\section*{Surface temperature in flash and scanned-laser annealing}

A flash deposits heat at the front of a wafer faster than conduction can spread it through the thickness. The derivation below gives the surface temperature during the flash, the temperature at which the wafer later levels, and the corresponding result for a scanned stripe of light.

\subsection*{1. Premises and conventions}

The depth $z$ is measured into the wafer from its front surface, $z=0$. The wafer has thickness $d$ and starts at a uniform preheat temperature $T_0$. The unknown is the temperature rise $\theta=T-T_0$. The premises are as follows.

\begin{itemize}
\item The thermal conductivity $k$ and the heat capacity per volume $\rho c$ are constant. The thermal diffusivity is $\kappa=k/(\rho c)$.
\item $F$ is the absorbed power per area, so reflected light is already subtracted. It is constant from time $0$ to the end of the pulse, $t_p$, and zero afterwards.
\item The flash is uniform across the wafer, so heat flows along $z$.
\item All other heat supply and heat loss balance at each surface throughout. For the rise $\theta$, both faces are therefore insulated apart from the flash.
\item The material neither melts nor changes phase.
\end{itemize}

Energy conservation combined with Fourier's law gives
\begin{equation}
\frac{\partial\theta}{\partial t}=\kappa\,\frac{\partial^2\theta}{\partial z^2}
\label{heat}
\end{equation}
wherever no light is absorbed. This equation is linear, so the responses to separate portions of heat add.

\subsection*{2. The response to one short portion of heat}

First let the wafer be a half-space, $z\ge 0$, and let all light be absorbed at the surface. Suppose that a heat $q$ per area is deposited at $z=0$ in an instant. After a delay $\tau$ the temperature rise is
\begin{equation}
\theta_q(z,\tau)=\frac{q}{\rho c}\,
\frac{e^{-z^2/(4\kappa\tau)}}{\sqrt{\pi\kappa\tau}} .
\label{kernel}
\end{equation}

Three checks establish this. Differentiation shows that it satisfies \eqref{heat}. Its slope at $z=0$ vanishes, so no heat leaves through the surface after the deposit. Finally, since
\begin{equation}
\int_0^\infty e^{-z^2/(4\kappa\tau)}\,dz=\sqrt{\pi\kappa\tau},
\end{equation}
the stored heat $\rho c\int_0^\infty\theta_q\,dz$ equals $q$ at every delay. As $\tau\to0$ the profile contracts onto the surface, as the initial condition demands.

\subsection*{3. The surface law for a constant flux}

A constant flux is a succession of portions $q=F\,d\tau$. At time $t\le t_p$ their delays run from $0$ to $t$. Adding the responses gives
\begin{equation}
\theta(z,t)=\frac{F}{\rho c}\int_0^t
\frac{e^{-z^2/(4\kappa\tau)}}{\sqrt{\pi\kappa\tau}}\,d\tau .
\label{profile}
\end{equation}
At the surface the exponential equals 1, and $\int_0^t\tau^{-1/2}d\tau=2\sqrt t$. Hence
\begin{equation}
\theta(0,t)=\frac{2F}{\rho c}\sqrt{\frac{t}{\pi\kappa}} .
\end{equation}
Because $\rho c\sqrt{\kappa}=\sqrt{k\rho c}$, this becomes
\begin{equation}
\boxed{\;\Delta T=2F\sqrt{\frac{t}{\pi k\rho c}}\;}
\label{law}
\end{equation}
The surface rise is proportional to the flux and to the square root of the time. It is largest at the end of the pulse, because each earlier portion of heat spreads away from the surface once the supply stops.

For a fixed absorbed energy per area $Q=Ft_p$, the rise at the end of the pulse is
\begin{equation}
\Delta T=\frac{2Q}{\sqrt{\pi k\rho c\,t_p}} .
\end{equation}
At the same absorbed energy, a pulse four times shorter therefore doubles the surface rise.

Equation \eqref{profile} also shows how deep the heat reaches. Its exponential increases with $\tau$, so it is at most $e^{-z^2/(4\kappa t)}$ over the whole integration. Therefore
\begin{equation}
\theta(z,t)\le e^{-z^2/(4\kappa t)}\,\theta(0,t).
\label{depth}
\end{equation}
The length that sets the heated depth is $\delta=\sqrt{\kappa t}$. The next two sections compare it with the absorption length and with the wafer thickness.

\subsection*{4. Why the light must be absorbed within the heated depth}

Let the light now decay as $e^{-z/\ell}$, where $\ell=1/\alpha_{\rm opt}$ is the absorption length. The power absorbed per volume is $(F/\ell)e^{-z/\ell}$, and its integral over the half-space is $F$.

A sheet of heat deposited at depth $z'$ is treated by adding an equal image at $-z'$. The pair makes the surface insulated by symmetry. Each member contributes equally at $z=0$, and the surface response is again \eqref{kernel} with $z$ replaced by $z'$. The contribution per unit delay is thus
\begin{equation}
\frac{F}{\rho c\,\ell}\int_0^\infty
\frac{e^{-z'/\ell-z'^2/(4\kappa\tau)}}{\sqrt{\pi\kappa\tau}}\,dz'
=\frac{F}{\rho c\,\ell}\,e^{\kappa\tau/\ell^2}\,
\mathrm{erfc}\!\left(\frac{\sqrt{\kappa\tau}}{\ell}\right).
\label{absorb}
\end{equation}
The right side follows by completing the square:
\begin{equation}
\frac{z'^2}{4\kappa\tau}+\frac{z'}{\ell}
=\left(\frac{z'}{2\sqrt{\kappa\tau}}+\frac{\sqrt{\kappa\tau}}{\ell}\right)^2
-\frac{\kappa\tau}{\ell^2}.
\end{equation}

Now set $p=\sqrt{\kappa t}/\ell$ and integrate over the delay, with $s=\kappa\tau/\ell^2$ as the variable. The required integral is
\begin{equation}
\int_0^{p^2}e^s\,\mathrm{erfc}\sqrt s\;ds
=\frac{2p}{\sqrt\pi}-1+e^{p^2}\mathrm{erfc}\,p ,
\label{erfcint}
\end{equation}
as differentiation with respect to $p^2$ and the value zero at $p=0$ confirm. The prefactor is $F\ell/k$. Division by \eqref{law} gives
\begin{equation}
\frac{\theta(0,t)}{\Delta T}
=1-\frac{\sqrt\pi}{2p}\left(1-e^{p^2}\mathrm{erfc}\,p\right).
\label{absratio}
\end{equation}
The bracket lies between 0 and 1 for $p>0$, because
\begin{equation}
e^{p^2}\mathrm{erfc}\,p=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2py}\,dy
\end{equation}
is positive and smaller than its value 1 at $p=0$. Finite absorption depth therefore lowers the surface rise by a fraction smaller than $\sqrt\pi\,\ell/(2\delta)$. This fraction tends to zero when $\ell\ll\delta$.

\subsection*{5. Why the heated depth must be smaller than the wafer}

Return to surface absorption, but insulate the rear face at $z=d$. Reflection in both faces places images of the surface sheet at $z=2nd$ for all integers $n$. At the front surface a portion $q$ then produces
\begin{equation}
\theta_q(0,\tau)=\frac{q}{\rho c\sqrt{\pi\kappa\tau}}
\left(1+2\sum_{n=1}^{\infty}e^{-n^2d^2/(\kappa\tau)}\right).
\label{images}
\end{equation}
The sum is the effect of the rear face. It is positive and increases with $\tau$, so for $\tau\le t$ it can be replaced by its value at $t$ to obtain an upper bound. Using $n^2\ge n$ and the geometric series, the fractional increase of the surface rise is smaller than
\begin{equation}
2\sum_{n=1}^{\infty}e^{-n d^2/(\kappa t)}
=\frac{2}{e^{d^2/(\kappa t)}-1}.
\label{thickbound}
\end{equation}
This tends to zero when $\delta\ll d$. The surface law thus follows from the two conditions
\begin{equation}
\frac{1}{\alpha_{\rm opt}}\ll\sqrt{\kappa t}\ll d .
\end{equation}

\subsection*{6. How the wafer levels after the flash}

For later times it is convenient to expand the same response in cosines, whose slopes vanish at both faces. A sheet $q$ at the front has the projection $q/(\rho c)$ on each cosine. The mean of $\cos^2(n\pi z/d)$ over the thickness is $1/2$ for $n\ge1$. Each cosine amplitude is therefore twice the uniform term:
\begin{equation}
\theta_q(z,\tau)=\frac{q}{\rho c\,d}
\left[1+2\sum_{n=1}^{\infty}\cos\frac{n\pi z}{d}\;e^{-n^2\tau/\tau_d}\right],
\qquad \tau_d=\frac{d^2}{\pi^2\kappa}.
\label{modes}
\end{equation}
The decay rates follow from inserting each cosine into \eqref{heat}.

At a time $t\ge t_p$ the delays of the deposited portions run from $t-t_p$ to $t$. Integration gives the front-surface rise
\begin{equation}
\theta(0,t)=\frac{Ft_p}{\rho c\,d}
+\frac{2F\tau_d}{\rho c\,d}\sum_{n=1}^{\infty}
\frac{e^{-n^2(t-t_p)/\tau_d}-e^{-n^2t/\tau_d}}{n^2}.
\label{late}
\end{equation}
The sum decays to zero, and the wafer levels at
\begin{equation}
\Delta T_{\rm level}=\frac{Ft_p}{\rho c\,d}.
\label{level}
\end{equation}
This agrees with the energy balance, in which the absorbed energy $Ft_p$ is shared by the full heat capacity per area $\rho c\,d$. Dividing by \eqref{law} at $t=t_p$ gives
\begin{equation}
\frac{\Delta T_{\rm level}}{\Delta T}
=\frac{\sqrt{\pi\kappa t_p}}{2d}.
\label{ratio}
\end{equation}
A heated depth much smaller than the thickness therefore means that the surface peak far exceeds the final rise of the whole wafer.

\subsection*{7. A scanned stripe}

Replace the flash by a stripe of uniform absorbed flux $F$. It has width $w$ along the scan direction $x$, is infinitely long in the other direction, and moves at speed $v$ over a half-space with surface absorption. The scan has run long enough for the pattern to be steady in the frame of the stripe. A surface point is illuminated for the dwell time $t=w/v$. If heat flow along $x$ could be ignored, \eqref{law} would apply with this time. The following calculation finds when that is justified.

A heat $q'$ per length, deposited on a surface line, spreads along $x$ as well as $z$. Multiplying the normalized profiles for the two directions gives
\begin{equation}
\theta_{q'}=\frac{q'}{\rho c}\,
\frac{e^{-x^2/(4\kappa\tau)}}{\sqrt{4\pi\kappa\tau}}\,
\frac{e^{-z^2/(4\kappa\tau)}}{\sqrt{\pi\kappa\tau}}
=\frac{q'}{2\pi k\tau}\,e^{-(x^2+z^2)/(4\kappa\tau)} .
\end{equation}
Consider the surface point now at the trailing edge. A strip of the beam that lies a distance $s$ ahead of it was at $x=s-v\tau$ a time $\tau$ ago. The history of that strip enters through
\begin{equation}
\int_0^\infty\frac{d\tau}{\tau}\,e^{-(s-v\tau)^2/(4\kappa\tau)}
=2e^{u}K_0(u),\qquad u=\frac{vs}{2\kappa}.
\label{history}
\end{equation}
To see this, expand the square and put $\tau=(s/v)e^y$. The integral becomes $e^u\int_{-\infty}^{\infty}e^{-u\cosh y}dy$, and the modified Bessel function is $K_0(u)=\int_0^\infty e^{-u\cosh y}dy$. Summing over the width gives the trailing-edge rise
\begin{equation}
\theta_{\rm tr}=\frac{2F\kappa}{\pi kv}\,I,\qquad
I=\int_0^{U}e^uK_0(u)\,du,\qquad U=\frac{vw}{2\kappa}.
\label{trailing}
\end{equation}

Since $\cosh y-1\ge y^2/2$, the integrand obeys
\begin{equation}
e^uK_0(u)=\int_0^\infty e^{-u(\cosh y-1)}dy
<\int_0^\infty e^{-uy^2/2}dy=\sqrt{\frac{\pi}{2u}} ,
\end{equation}
so $I<\sqrt{2\pi U}$. The shortfall is smaller than the same difference integrated over all $u$, which is
\begin{equation}
\int_0^\infty\left(\frac{2}{y^2}-\frac{1}{\cosh y-1}\right)dy
=\left[\coth\frac y2-\frac2y\right]_0^\infty=1 .
\label{shortfall}
\end{equation}
Thus $\sqrt{2\pi U}-1<I<\sqrt{2\pi U}$.

A point inside the stripe also receives heat from strips behind it. For these the sign of $s$ is reversed, and the integrand is $e^{-u}K_0(u)$. Its contribution to the integral is smaller than
\begin{equation}
\int_0^\infty e^{-u}K_0(u)\,du
=\int_0^\infty\frac{dy}{1+\cosh y}
=\left[\tanh\frac y2\right]_0^\infty=1 .
\label{behind}
\end{equation}
Points in front of the stripe receive this second kind alone. Points behind the stripe are cooler than the trailing edge, because $e^uK_0(u)$ decreases with $u$. Everywhere on the surface the integral is therefore below $\sqrt{2\pi U}+1$.

Replacing $I$ in \eqref{trailing} by $\sqrt{2\pi U}$ gives
\begin{equation}
\Delta T=2F\sqrt{\frac{w/v}{\pi k\rho c}},
\label{scan}
\end{equation}
which is \eqref{law} with the dwell time. The bounds show that the peak surface rise differs from \eqref{scan} by a fraction smaller than
\begin{equation}
\varepsilon=\frac{1}{\sqrt{2\pi U}}=\sqrt{\frac{\kappa}{\pi vw}} .
\label{scanbound}
\end{equation}
The stripe obeys the flash law when $vw/\kappa\gg1$.

\subsection*{8. Numerical illustration}

A model wafer of thickness 775 $\mu$m is preheated to 750 $^\circ$C and receives a flash of 1 ms. Its assumed constant properties are $k=$ 30 W/(m\,K) and $\rho c=$ 2.1 J/(cm$^3$\,K). The absorbed flux is assumed to be 120 W/mm$^2$, and the absorption length is assumed to be 2 $\mu$m.

The diffusivity is 0.143 cm$^2$/s, so the heated depth at the end of the flash is $\delta=$ 120 $\mu$m. It lies between the absorption length and the thickness. Taken separately, finite absorption depth lowers the surface rise by less than 1.5\,\%, and the rear face raises it by a fraction below $10^{-6}$.

The absorbed energy is 12.0 J/cm$^2$. Equation \eqref{law} gives a surface rise of 539 K and a peak surface temperature of 1289 $^\circ$C. Equation \eqref{level} gives a final rise of 73.7 K, which puts the levelled wafer at 824 $^\circ$C. The slowest decay time is $\tau_d=$ 4.26 ms. At 20 ms after the start of the flash, \eqref{late} gives a front-surface rise of 75.3 K.

The levelling of the wafer after the flash appears in the temperature rise plotted against depth, at the end of the flash and at three later times counted from its start. The absorbed flux of 120 W/mm$^2$, the flash duration of 1 ms and the thickness of 775 $\mu$m are held fixed, and the light is absorbed at the surface. The heat is at first confined near the front; then the front cools while the rear warms, and both approach $\Delta T_{\rm level}$.

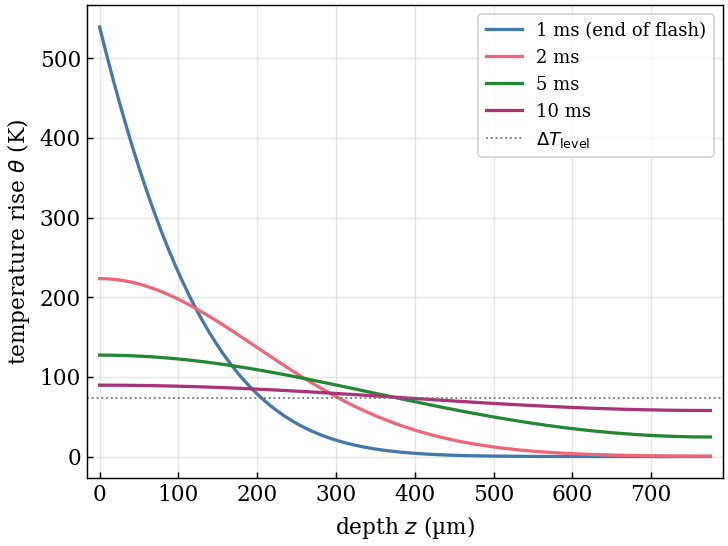

A stripe of assumed width 1 mm and assumed speed 1 m/s has the same dwell time. With the same absorbed flux on a half-space of the same model material, \eqref{scan} again gives 539 K. Here $vw/\kappa=$ 70.0, and the peak differs from this value by less than 6.7\,\%. The trailing-edge rise from \eqref{trailing} is 505 K.